A half-metal meets a semiconductor whose layers alternate between low and high site energies, $-0.7$ and $+0.7$ eV from midgap. The contact can be built with either kind of layer first. The curves come from a Green-function model with one orbital per layer and round parameters. It treats an ideal interface at a single in-plane wavevector $k_\parallel$, without spin mixing. Layer 1 is the first semiconductor layer, and the minority gap of the metal runs from $-0.25$ to $+0.25$ eV.

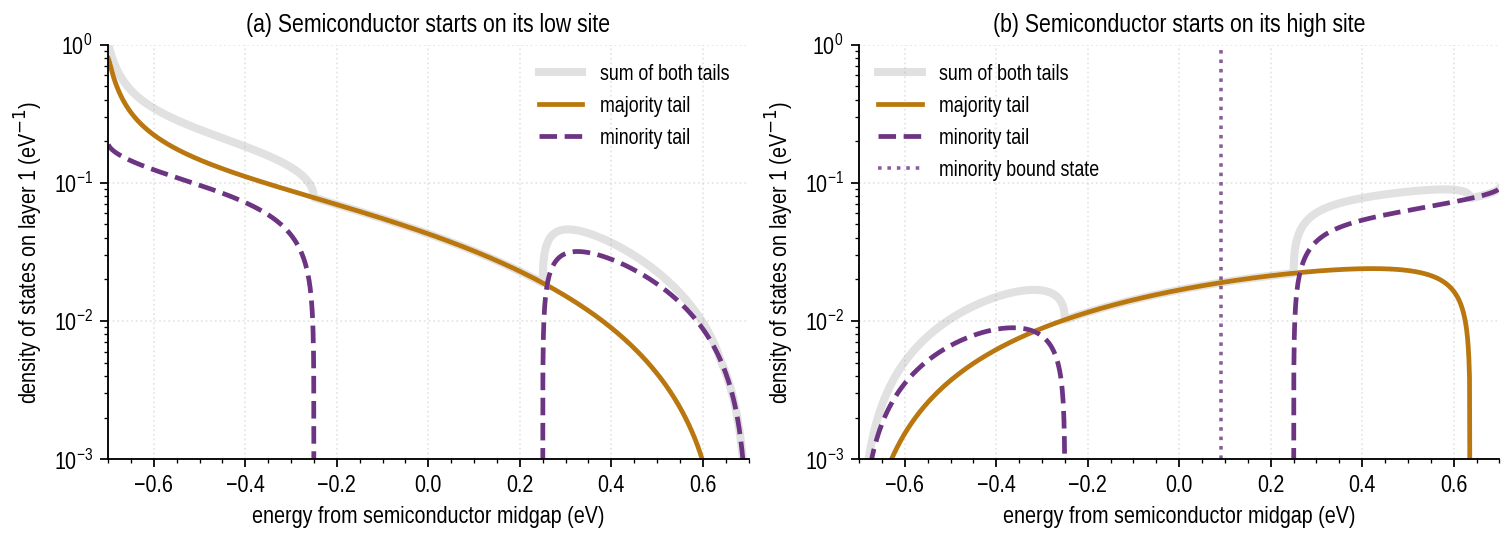

**1. Which termination puts more majority density on layer 1 inside the minority gap?**

It depends on the energy. Carry the height of the orange curve from one panel to the other. The low site wins at midgap and over most of the window, but its curve falls with energy while the other rises. They exchange order shortly before the upper gap edge, and in that last strip the high site is the better choice.

**2. Which one would you choose to keep minority states out of the gap, and which to study one?**

Choose the low site to exclude them and the high site to study one: the dotted line in (b) has no counterpart in (a). Its position is an energy, but its height carries no density, and the grey sum leaves this state out.

A minority state in the gap must decay on both sides, which requires

$$1=t_c^2\,g_M g_S ,$$

where $t_c$ is the hopping across the interface and $g_M$, $g_S$ are the end-site Green functions of the separate metal and semiconductor. In the common gap, $g_S$ is positive for a low first site and negative for a high one, while the minority $g_M$ is negative. Only the high site makes the product positive. That product then grows from zero at the lower gap edge to infinity at the upper one, so it passes 1 exactly once.

**3. Suppose the relevant energy lies outside the minority gap, at $-0.4$ or $+0.4$ eV. Which termination gives the larger majority share on layer 1?**

At $-0.4$ eV the order of the curves decides: orange lies above dashed purple in (a) and below it in (b). The low site wins, and it alone keeps the majority spin in front.

At $+0.4$ eV minority spin leads in both panels, so the shares must be estimated:

- low site: $0.009/(0.009+0.028)\approx 24\%$
- high site: $0.024/(0.024+0.054)\approx 31\%$

The high site now has the larger majority share, although it also has the larger minority density. Share and amount are separate design targets.

**4. At midgap the two semiconductor ends have equal $|g_S|$, and the metal is the same. Why do the orange curves still differ there, and would a weaker bond preserve the low site's advantage?**

The layer-1 density is

$$\rho=\frac{t_c^2\,g_S^2\,\rho_M}{|1-t_c^2g_Mg_S|^2},$$

with $\rho_M$ the density on the end site of the separate metal. At midgap the numerators are identical, so the whole difference comes from the denominator, which describes repeated passage across the bond.

For majority spin, $g_M=0.375-0.439i\ \mathrm{eV^{-1}}$. With $|g_S|=0.297\ \mathrm{eV^{-1}}$ and $t_c=1.5$ eV, define $z=t_c^2g_M|g_S|\approx0.25-0.29i$. Changing the termination changes the sign in front of $z$:

$$\frac{\rho_{\rm low}}{\rho_{\rm high}}=\frac{|1+z|^2}{|1-z|^2}
\approx\frac{1.25^2+0.29^2}{0.75^2+0.29^2}\approx2.5 .$$

Check this against the two orange heights at zero energy. Halving $t_c$ divides $z$ by four and reduces the ratio to about 1.3.

In the weak-bond limit the denominators tend to 1 for the majority tails, leaving $g_S^2$ to decide. Since $|g_S|$ is larger when the energy is closer to the first site's own energy, the low site wins below midgap and the high site above it. The exchange found in question 1 therefore moves to midgap.

The bound state survives this weakening. A smaller $t_c^2$ needs a larger $|g_Mg_S|$, so the dotted line moves towards the upper minority-gap edge. A weak bond removes the low site's midgap advantage in majority density, but at this $k_\parallel$ it remains the termination without a minority bound state.